# Cavity gradient and dielectric pressure: limits and scaling

## Model and natural scales

A solute of fixed charges sits in a smooth vacuum cavity inside a linear, uniform dielectric of relative permittivity $\varepsilon>1$. The dielectric holds no mobile ions, and $\varepsilon$ stays constant when the boundary moves. Units are SI, and the surface normal points out of the cavity. The solvation free energy $G$ is the field energy with the dielectric minus that in vacuum.

Take a point charge $Q$ at distance $d$ from the centre of a sphere of radius $R$. Linearity makes $G$ proportional to $Q^2$, and the dimensionless parameters are $\varepsilon$ and $x=d/R<1$. The energy, the gradient $F=\partial G/\partial R$ at fixed $d$, and the pressure therefore have the scales

$$G_0=\frac{Q^2}{8\pi\varepsilon_0R},\qquad F_0=\frac{G_0}{R},\qquad p_0=\frac{F_0}{4\pi R^2}=\frac{Q^2}{32\pi^2\varepsilon_0R^4}.$$

## The discrete gradient

The conductor-like polarizable continuum model (C-PCM) divides the boundary into tiles carrying apparent charges $\mathbf q$. Let $\mathbf V$ hold the solute potentials at the tiles, and let $\mathsf S$ be their Coulomb matrix, symmetric and positive definite. With the convention $f=(\varepsilon-1)/\varepsilon$, the energy is the minimum over $\mathbf q$ of

$$\mathcal G=\mathbf q\cdot\mathbf V+\frac{1}{2f}\,\mathbf q\cdot\mathsf S\mathbf q .$$

The minimum lies at $\mathbf q=-f\mathsf S^{-1}\mathbf V$, where $G=\tfrac12\mathbf q\cdot\mathbf V$.

Now move the geometry smoothly at a fixed number of tiles. The change $d\mathbf q$ multiplies $\mathbf V+\mathsf S\mathbf q/f$, which vanishes at the minimum. Hence

$$dG=\mathbf q\cdot d\mathbf V+\frac{1}{2f}\,\mathbf q\cdot(d\mathsf S)\,\mathbf q. \tag{1}$$

One linear solve for $\mathbf q$ thus serves for every first derivative of $G$ with respect to the geometry.

For a centred charge and a mesh that expands with the sphere, both $\mathbf V$ and $\mathsf S$ scale as $1/R$. The first term of (1) then contributes $-2G/R$ to $F$, and the second contributes $+G/R$:

$$F=-G/R.$$

Omitting the matrix derivative would double the gradient.

As an example, place six tiles at the vertices of an octahedron. Define each diagonal element as the central potential of a flat disc of area $4\pi R^2/6$ carrying a uniform unit charge. In units of $1/(4\pi\varepsilon_0R)$, each row of $\mathsf S$ holds $\sqrt6$ on the diagonal, four entries $1/\sqrt2$ and one entry $1/2$. Its sum is $s=\sqrt6+2\sqrt2+\tfrac12$, so each tile carries $-fQ/s$ and

$$G=-\frac6s fG_0,\qquad F=\frac6s fF_0 .$$

## The continuum pressure

Compare two permittivity distributions, unprimed and primed, around the same solute charge density $\rho$. Integration by parts turns the energy difference $\tfrac12\int\rho(\phi'-\phi)\,d^3r$ into

$$G'-G=\frac12\int(\mathbf D\cdot\mathbf E'-\mathbf D'\cdot\mathbf E)\,d^3r=-\frac{\varepsilon_0}{2}\int(\varepsilon'-\varepsilon)\,\mathbf E\cdot\mathbf E'\,d^3r .$$

An outward shift $\delta n$ replaces a thin layer of dielectric by vacuum. To first order, $\mathbf E$ in that layer is the field just outside the boundary and $\mathbf E'$ is the field just inside.

The tangential field $E_t$ is continuous, and the normal components obey $E_n^{\rm in}=\varepsilon E_n^{\rm out}$. The apparent surface charge density is $\sigma=-\varepsilon_0(\varepsilon-1)E_n^{\rm out}$. Substitution gives

$$\delta G=\oint p\,\delta n\,dA,\qquad p=\frac{\varepsilon\,\sigma^2}{2\varepsilon_0(\varepsilon-1)}+\frac{\varepsilon_0(\varepsilon-1)}{2}E_t^2. \tag{2}$$

Both terms are non-negative. Enlarging the cavity raises $G$, so the dielectric presses inward.

## The sphere at any offset

Expand the potential in Legendre polynomials $P_l(\cos\theta)$, with $\theta$ measured from the direction of the offset. In units of $Q/(4\pi\varepsilon_0R)$, the coefficient is $x^l[(R/r)^{l+1}-g_l(r/R)^l]$ for $d<r<R$ and $x^l(1-g_l)(R/r)^{l+1}$ outside. Continuity of the normal displacement fixes

$$g_l=\frac{(\varepsilon-1)(l+1)}{D_l},\qquad D_l=\varepsilon(l+1)+l .$$

The energy is $Q/2$ times the reaction potential at the charge. Its term $l$ varies as $R^{-(2l+1)}$ at fixed $d$, so

$$G=-G_0\sum_{l=0}^\infty g_lx^{2l},\qquad F=F_0\sum_{l=0}^\infty(2l+1)g_lx^{2l}. \tag{3}$$

The pressure gives the same gradient. The sphere averages of $P_l^2$ and $(dP_l/d\theta)^2$ are $1/(2l+1)$ and $l(l+1)/(2l+1)$, and cross terms vanish. Equation (2) then yields

$$\oint p\,dA=F_0\sum_{l=0}^\infty\frac{(\varepsilon-1)(2l+1)}{D_l^2}\left[\varepsilon(l+1)^2+l(l+1)\right]x^{2l}.$$

The bracket equals $(l+1)D_l$, which recovers (3). Its second part comes from $E_t$, so the tangential field supplies the fraction $l/D_l$ of term $l$.

For a centred charge, $g_0=f$ gives $G=-fG_0$, $F=fF_0$ and $p=fp_0$. The six-tile mesh overestimates both $|G|$ and $F$ by the factor $6/s$, which is 1.038, at every radius.

## Limits in permittivity

Write $a_l=(l+1)/(2l+1)$ and $\delta=\varepsilon-1$, so that $g_l=a_l\delta/(1+a_l\delta)$.

**Weak dielectric.** For $\delta\ll1$,

$$g_l=a_l\delta\left[1-a_l\delta+O(\delta^2)\right].$$

The gradient is linear in $\delta$, and the tangential fraction tends to $l/(2l+1)$.

**Strong dielectric.** For $\varepsilon\gg1$,

$$g_l=1-\frac{1}{a_l\varepsilon}+O(\varepsilon^{-2}).$$

The gradient saturates at the conductor value, and the tangential fraction falls as $l/[(l+1)\varepsilon]$.

**Crossover.** Term $l$ reaches half its saturated value at $\varepsilon=1+1/a_l$. This runs from 2 for the monopole towards 3 for high multipoles.

## Limits in offset

**Near the centre.** For $x\ll1$,

$$\frac{F}{F_0}=f+\frac{6(\varepsilon-1)}{2\varepsilon+1}\,x^2+O(x^4).$$

**Near the wall.** Put $\eta=1-x$, $g_\infty=(\varepsilon-1)/(\varepsilon+1)$ and $b=\varepsilon/(\varepsilon+1)$. Then

$$(2l+1)g_l=g_\infty\left[2l+1+\frac{2}{\varepsilon+1}+\frac{(1-b)(1-2b)}{l+b}\right].$$

Summed with weight $x^{2l}$, the part $2l+1$ gives $(1+x^2)/(1-x^2)^2=1/(2\eta^2)+O(1)$. The constant gives $1/[(\varepsilon+1)\eta]+O(1)$, and the last part grows as $\ln\eta$. With the gap $h=R-d=\eta R$,

$$F=\frac{g_\infty Q^2}{16\pi\varepsilon_0h^2}\left[1+\frac{2\eta}{\varepsilon+1}+O(\eta^2\ln\eta)\right].$$

The gap replaces the radius as the controlling length.

**Crossover.** Continuum C-PCM is $f$ times the conductor result, so it replaces every $g_l$ by $f$:

$$F_C=fF_0\,\frac{1+x^2}{(1-x^2)^2}.$$

This is twice the centred value at $x^2=(5-\sqrt{17})/4$, where $x$ is 0.468.

Since $f/g_l=1+l/[(l+1)\varepsilon]$ and no term of (3) is negative,

$$1\le F_C/F<1+1/\varepsilon .$$

The lower bound holds at the centre, and the upper bound is approached at the wall.

How far from its own limit does each form hold? The plot compares the series (3) with the near-centre form, the near-wall form and $F_C$, all in units of $F_0$, as the offset varies at an assumed permittivity $\varepsilon$ = 4. Both limiting forms fall below the series at intermediate offsets, with the near-wall form already the closer one at $x$ = 0.5, while $F_C$ starts exact at the centre and lies above the series by a fraction that stays below $1/\varepsilon$.

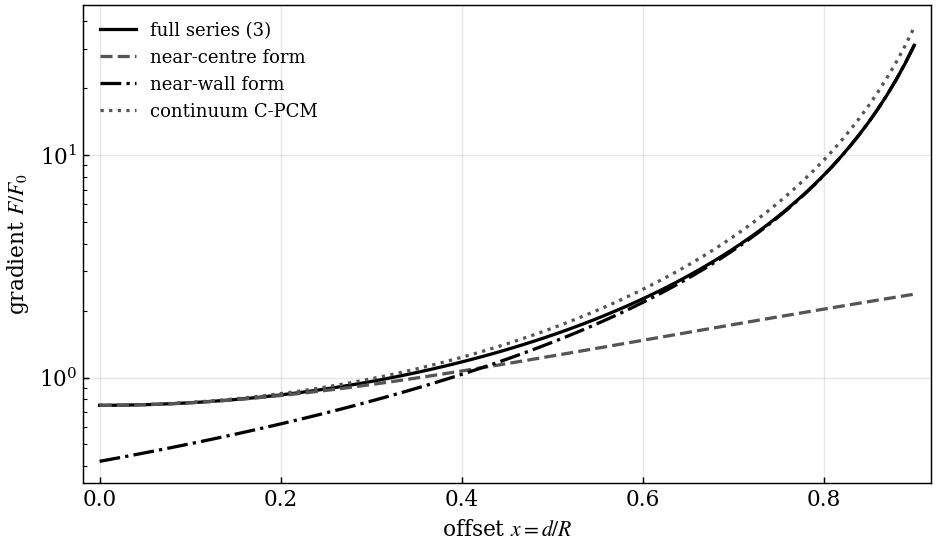

## Limits in radius

For a centred charge, $G$, $F$ and $p$ are pure powers $R^{-1}$, $R^{-2}$ and $R^{-4}$, so a crossover in $R$ needs a second scale. Add a surface energy $4\pi\gamma R^2$ with constant tension $\gamma$. The total inward pressure becomes

$$p_{\rm tot}=fp_0+\frac{2\gamma}{R}=fp_0\left[1+\left(\frac{R}{R_\gamma}\right)^3\right],\qquad R_\gamma=\left(\frac{fQ^2}{64\pi^2\varepsilon_0\gamma}\right)^{1/3}.$$

Small cavities are dominated by the dielectric pressure, with relative correction $(R/R_\gamma)^3$. Large cavities are dominated by tension, with relative correction $(R_\gamma/R)^3$.

## Numbers for Li⁺

Model Li⁺ as a point charge $Q=+e$ in a cavity of assumed radius 0.2 nm. Rinse water is represented by an assumed permittivity of 80, and a gate oxide by an assumed permittivity of 4 with the same cavity. The results belong to these models. The rows marked "offset" use $x$ = 0.5.

| Quantity | Water model | Oxide model |
|---|---|---|
| $G$, centred (eV) | −3.55 | −2.70 |
| $dG/dR$, centred (eV/nm) | 17.8 | 13.5 |
| $dG/dR$, centred, six tiles (eV/nm) | 18.5 | 14.0 |
| $p$, centred (GPa) | 5.67 | 4.30 |
| $\partial G/\partial R$, offset (eV/nm) | 39.3 | 27.9 |
| Tangential share of $F$, offset (%) | 0.393 | 6.48 |
| C-PCM excess $F_C/F-1$, offset (%) | 0.396 | 7.43 |

With an assumed tension of 0.07 N/m, the water model has a crossover radius $R_\gamma$ of 0.402 nm. The centred ion lies on the dielectric side of it: tension adds 0.700 GPa to the dielectric pressure of 5.67 GPa.

The sensitivities of the centred electrostatic energy are

$$\frac{\partial\ln|G|}{\partial\ln R}=-1,\qquad \frac{\partial\ln|G|}{\partial\ln\varepsilon}=\frac{1}{\varepsilon-1}.$$

In the water model, a small relative error in the radius therefore weighs 79 times as much as the same relative error in the permittivity. To first order, a radius change of 1.45 pm shifts $G$ by the thermal energy $k_BT$ at 300 K.